# Cumulative exposure time for narrowing a pore by ALD

A pore that is coated cycle after cycle becomes narrower, and each new pulse needs more time to reach its end. For a pore of length $L$ fed from one end, whose radius shrinks from $r_0$ to $r_N$ in steps of $g$ per cycle, the exposure times of one reactant add up to approximately

$$t_\text{total}=\frac{3qL^2}{2\,v\,c_0\,g}\left(\frac1{r_N}-\frac1{r_0}\right).$$

The problems below derive this formula, bound its summation error and apply it to ZnO in porous silicon channels.

## Conventions and premises

| Symbol | Meaning |
|---|---|
| $L$, $r$ | pore length and current radius |
| $r_n=r_0-ng$ | radius after $n$ complete cycles |
| $g$ | film thickness added to the wall per cycle |
| $q$ | reactant molecules consumed per wall area in one saturating pulse |
| $c_0$ | number density of the reactant at the pore mouth |
| $v$ | mean thermal speed of the reactant, $\sqrt{8k_BT/(\pi m)}$ |
| $\tau(r)$ | exposure time that saturates a pore of radius $r$ |

The model rests on these premises:

1. The pore is a straight circular cylinder with $L\gg r$, closed at its far end. Uptake on the small end disc is left out.
2. Molecules collide with the wall and not with each other (Knudsen regime). A molecule that does not react leaves the wall with a cosine distribution and a thermal speed.
3. The reaction front is sharp: the wall behind it is saturated and inert, and the wall at the front consumes every arriving molecule.
4. The density at the mouth stays at $c_0$ during the pulse.
5. Each pulse lasts until the front reaches the far end, so the radius remains uniform along the pore. The values of $q$ and $g$ are the same in every cycle.

"Exposure time" means the time during which the reactant is supplied. Purges are not counted.

## Problem 1: the Knudsen diffusivity

**Task.** The density along a long pore with inert walls is $c(z)=c(0)+c'z$. Find the diffusivity $D$ in $J=-Dc'$, where $J$ is the molecular flux averaged over the cross-section.

**Solution.** Consider molecules that cross the plane $z=0$ at some point, moving at an angle $\theta$ to the $z$ axis. They last touched the wall at a distance $\rho$ measured in the projection onto the cross-section. Their starting height was therefore

$$z=-\rho\cot\theta .$$

Cosine emission from a wall at height $z$ fills the directions that come from it with density $c(z)/(4\pi)$ per solid angle. Each direction contributes $v\cos\theta$ times this density to the flux along $z$. With $d\Omega=\sin\theta\,d\theta\,d\varphi$, the local flux is

$$J_\text{loc}=\frac{v}{4\pi}\int_0^{2\pi}\!d\varphi\int_0^{\pi}\!\left[c(0)-c'\rho\cot\theta\right]\cos\theta\sin\theta\,d\theta .$$

The term with $c(0)$ integrates to zero. In the other term, $\int_0^\pi\cos^2\theta\,d\theta=\pi/2$, which leaves

$$J_\text{loc}=-\frac{v\,c'}{8}\int_0^{2\pi}\rho\,d\varphi .$$

Next, average $\rho$ over the cross-section. For a fixed direction $\varphi$, cut the disc into parallel chords at distance $y$ from the axis. A chord has length $\ell=2\sqrt{r^2-y^2}$, and the distance to its end, integrated along the chord, is $\ell^2/2$. Hence

$$\langle\rho\rangle=\frac1{\pi r^2}\int_{-r}^{r}2(r^2-y^2)\,dy=\frac{8r}{3\pi}.$$

By symmetry this holds for each $\varphi$, so the angular integral averages to $2\pi\langle\rho\rangle=16r/3$. The result is

$$J=-\tfrac23\,r\,v\,c',\qquad D=\tfrac23\,r\,v .$$

Here $r$ is the radius. In terms of the diameter $2r$, the same diffusivity is one third of diameter times mean speed.

## Problem 2: saturation time of one pulse

**Task.** A pulse starts at $t=0$ in a pore of uniform radius $r$. Find the front position $x(t)$ and the time $\tau(r)$ at which the front reaches the closed end.

**Solution.** Between the mouth and the front the wall is inert. Take the profile there as the steady one, which Problem 3 justifies. The density then falls linearly from $c_0$ at the mouth to zero at the front, and the flux is

$$J=\frac{D\,c_0}{x}.$$

The molecules arriving per time through the area $\pi r^2$ saturate new wall of area $2\pi r\,dx$:

$$\pi r^2\,\frac{Dc_0}{x}=2\pi r\,q\,\frac{dx}{dt}.$$

Separating the variables and integrating from $x=0$ gives

$$x^2=\frac{r\,D\,c_0}{q}\,t=\frac{2\,v\,c_0\,r^2}{3q}\,t .$$

Setting $x=L$ yields the saturation time

$$\tau(r)=\frac{3\,q\,L^2}{2\,v\,c_0\,r^2}.$$

The two powers of $r$ have separate origins. One comes from the diffusivity, which is proportional to $r$. The other comes from the ratio of cross-section to wall perimeter, which is $r/2$.

**Both ends open.** If the same vapour with density $c_0$ enters a through-pore at both ends, two fronts start together and meet at $L/2$. Each half behaves as a one-ended pore of length $L/2$, so $\tau$ falls to one quarter.

## Problem 3: the condition for a steady profile

**Task.** The front equation assigns all incoming molecules to the wall. Compare this uptake with the amount of gas that fills the pore.

**Solution.** The gas content is largest when the front reaches the end. The linear profile then holds

$$\int_0^L c_0\left(1-\frac xL\right)\pi r^2\,dx=\frac{\pi r^2Lc_0}{2}$$

molecules. The wall has consumed $2\pi rLq$ molecules by that time. The ratio of the two amounts is

$$\epsilon=\frac{c_0\,r}{4q}.$$

For $\epsilon\ll1$ the front advances slowly enough for the gas profile to follow it. The time for diffusion across the pore is of order $L^2/D$, and

$$\frac{L^2/D}{\tau}=\frac{c_0r}{q}=4\epsilon ,$$

so the same small number governs both the stored gas and the delay of the profile. Because $\epsilon$ is proportional to $r$, the first cycle sets the strictest condition.

## Problem 4: sum over the cycles

**Task.** Add the saturation times of $N$ cycles while the radius shrinks from $r_0$ to $r_N=r_0-Ng$. Bound the error of the closed formula.

**Solution.** Write $\tau(r)=K/r^2$ with $K=3qL^2/(2vc_0)$. If each pulse is assigned the radius at the start of its cycle, the total is

$$t_\text{start}=\sum_{n=0}^{N-1}\frac{K}{r_n^2}.$$

For $g\ll r_N$ the radius changes little in one cycle, and the sum can be replaced by an integral. There are $dr/g$ cycles in the radius interval $dr$, so

$$t_\text{total}=\frac Kg\int_{r_N}^{r_0}\frac{dr}{r^2}=\frac{3qL^2}{2vc_0g}\left(\frac1{r_N}-\frac1{r_0}\right).$$

This is the stated result. A second route shows what the integral does to each term. Since $r_n-r_{n+1}=g$,

$$\frac{g}{r_nr_{n+1}}=\frac1{r_{n+1}}-\frac1{r_n}.$$

Summed over $n$, the right-hand side telescopes to $1/r_N-1/r_0$. Therefore

$$t_\text{total}=\sum_{n=0}^{N-1}\frac{K}{r_nr_{n+1}} .$$

The closed formula is identical to a sum in which each cycle has the geometric mean of its starting and final radius.

This identity also supplies the error bound. From $r_{n+1}<r_n$ it follows that

$$\frac1{r_n^2}<\frac1{r_nr_{n+1}}<\frac1{r_{n+1}^2}.$$

So $t_\text{total}$ lies above $t_\text{start}$ and below the sum $t_\text{end}$ taken with the final radius of each cycle. These two sums share all terms except the outermost ones, and their difference is

$$t_\text{end}-t_\text{start}=\tau(r_N)-\tau(r_0).$$

The error of the formula with respect to $t_\text{start}$ is thus smaller than one saturation time at the final radius, however many cycles are run.

## Problem 5: planning the pulses

**Task.** (a) Express $t_\text{total}$ through the first and last saturation times. (b) Compare it with a recipe of equal pulses. (c) Find the radius reached after a given cumulative exposure. (d) Find how deep a pulse reaches if its length is never adjusted.

**Solution.** (a) Insert $r_0-r_N=Ng$ into the bracket:

$$t_\text{total}=\frac{K}{g}\,\frac{r_0-r_N}{r_0r_N}=\frac{NK}{r_0r_N}=N\sqrt{\tau(r_0)\,\tau(r_N)} .$$

The total is the number of cycles times the geometric mean of the saturation times at the initial and final radius.

(b) Equal pulses of length $\tau(r_N)$ saturate the pore in every cycle, because $\tau$ grows as $r$ falls. Their total is $NK/r_N^2$. Relative to pulses that follow the radius, this is longer by the factor

$$\frac{N\tau(r_N)}{t_\text{total}}=\frac{r_0}{r_N}.$$

(c) Replace $r_N$ by the current radius $r$ and solve for it. After a cumulative exposure $t$,

$$\frac1r=\frac1{r_0}+\frac{2\,v\,c_0\,g}{3\,q\,L^2}\,t .$$

The inverse radius grows linearly with the exposure spent. Half of $t_\text{total}$ is used up when $1/r$ is midway between $1/r_0$ and $1/r_N$, at the harmonic mean

$$r_{1/2}=\frac{2r_0r_N}{r_0+r_N}.$$

This lies below the arithmetic mean of $r_0$ and $r_N$. More than half of the cycles are therefore complete when half of the exposure has been spent.

(d) Let the pulse length stay at $\tau(r_0)$. In a pore of uniform radius $r<r_0$, the front law of Problem 2 gives

$$x=L\,\frac{r}{r_0}.$$

The part of the wall beyond this depth receives no reactant in that pulse. A recipe tuned to the empty pore thus loses depth in proportion to the radius. The relation describes a single pulse in a uniform pore; repeated short pulses would make the radius depend on depth and so break premise 5.

## Problem 6: uptake from the film density

**Task.** Let one reactant molecule deliver one formula unit's share of the film, and let $\Omega$ be the film volume per formula unit. Eliminate $q$ and $c_0$ from the total.

**Solution.** On a flat wall, a layer of thickness $g$ contains $g/\Omega$ formula units per area, so

$$q=\frac g\Omega .$$

In a pore the layer is curved. Equating the deposited volume per length, $2\pi r_nq_n\Omega$, to the lost cross-section $\pi(r_n^2-r_{n+1}^2)$ gives

$$q_n=\frac g\Omega\left(1-\frac{g}{2r_n}\right).$$

The flat-wall value overstates the uptake by a fraction of order $g/(2r_n)$, which is small under the condition $g\ll r_N$ already used in Problem 4.

For an ideal gas with partial pressure $p$ at the mouth, $c_0=p/(k_BT)$, and hence

$$v\,c_0=p\sqrt{\frac{8}{\pi mk_BT}} .$$

Inserting both relations into the total gives

$$t_\text{total}=\frac{3L^2}{2\,\Omega\,p}\sqrt{\frac{\pi mk_BT}{8}}\left(\frac1{r_N}-\frac1{r_0}\right).$$

The growth per cycle has cancelled. A larger $g$ means fewer cycles, but each pulse must deliver proportionally more molecules. At fixed pore dimensions, film density, temperature and pressure, the cumulative exposure depends on the reactant through $\sqrt m$.

## Problem 7: ZnO in porous silicon channels

**Task.** Model the channels of a porous silicon layer as equal straight cylinders that are open at the top and closed at the bottom. They are 20 µm long and have a radius of 30 nm. ZnO is grown from diethylzinc and water in 90 cycles at 450 K, with a partial pressure of 100 Pa at the channel mouth for each reactant during its pulse. The growth per cycle is assumed to be 0.2 nm. Find the cumulative exposure time for each reactant.

**Solution.**

*Step 1: final radius.* The coating narrows each channel to $r_N=r_0-Ng=$ 12 nm.

*Step 2: uptake.* The overall reaction of the model is

$$\mathrm{Zn(C_2H_5)_2+H_2O\rightarrow ZnO+2\,C_2H_6}.$$

Each formula unit of ZnO consumes one molecule of either reactant, so both have the same $q$. The film is assumed to have the density of the wurtzite crystal. The hexagonal cell has the volume $\tfrac{\sqrt3}{2}a^2c$ and contains two formula units:

$$\Omega=\frac{\sqrt3}{4}\,a^2c .$$

With the compiled values $a=$ 3.25 Å and $c=$ 5.207 Å (arXiv:1206.3780), $\Omega$ is 23.8 Å³. The uptake $q=g/\Omega$ is then 8.40 molecules per nm² and pulse.

*Step 3: gas data.* The density at the mouth is $c_0=p/(k_BT)=$ 1.61 × 10²² m⁻³. The molecular masses are 123.5 amu for diethylzinc and 18.015 amu for water.

*Step 4: times.* The formulas of Problems 2 and 4 give:

| Quantity | Diethylzinc | Water |
|---|---|---|
| mean speed $v$ (m/s) | 278 | 727 |
| $\tau(r_0)$ (s) | 1.25 | 0.478 |
| $\tau(r_N)$ (s) | 7.83 | 2.99 |
| $t_\text{total}$ (s) | 282 | 108 |

The two totals have the ratio $\sqrt{m_\text{DEZ}/m_\text{water}}=$ 2.62, as Problem 6 requires at equal pressure. Together the reactants need 389 s of exposure.

*Step 5: checks of the premises.*

- **Summation.** Adding the diethylzinc pulses one by one with their starting radii gives 279 s. The closed formula lies 1.2 percent above this sum.
- **Stored gas.** In the first cycle $\epsilon=c_0r_0/(4q)$ is 1.4 × 10⁻⁵, so the steady profile of Problem 2 is consistent.
- **Curved layer.** The correction $g/(2r_n)$ to the uptake is largest in the last cycle, where it is 0.82 percent.
- **Knudsen regime.** For an assumed collision diameter $d$ of 0.7 nm, the hard-sphere mean free path at the mouth, $k_BT/(\sqrt2\,\pi d^2p)$, is 28.5 µm. This is 476 times the initial channel diameter.

*Step 6: consequences for the recipe.* The results of Problem 5 apply to the diethylzinc pulses as follows.

- Equal pulses of length $\tau(r_N)$ would take 704 s in total, a factor of 2.50 more than pulses that follow the radius.
- Half of the cumulative exposure has been spent at a radius of 17.1 nm, after about 64 of the 90 cycles.
- A pulse of length $\tau(r_0)$, applied to a uniform channel of radius $r_N$, reaches a depth of 8 µm out of 20 µm.

These times belong to the model channels with the assumed growth per cycle and film density. By Problem 6, another value of $g$ with the same initial and final radius leaves $t_\text{total}$ unchanged, while the individual pulse times scale with $g$.

The cumulative diethylzinc exposure climbs ever more steeply when the pulses follow the radius, and it reaches half of its final value only after about 64 cycles; equal pulses of length $\tau(r_N)$ add up along a straight line to a total 2.50 times as large. Both curves are plotted against the number of completed cycles $n$ for channels of length 20 µm and initial radius 30 nm, with $g=$ 0.2 nm, at 450 K and 100 Pa.

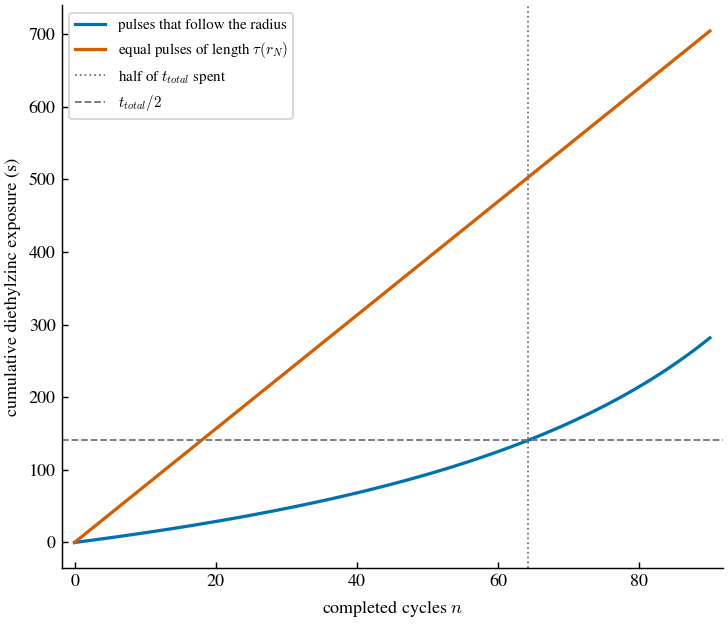

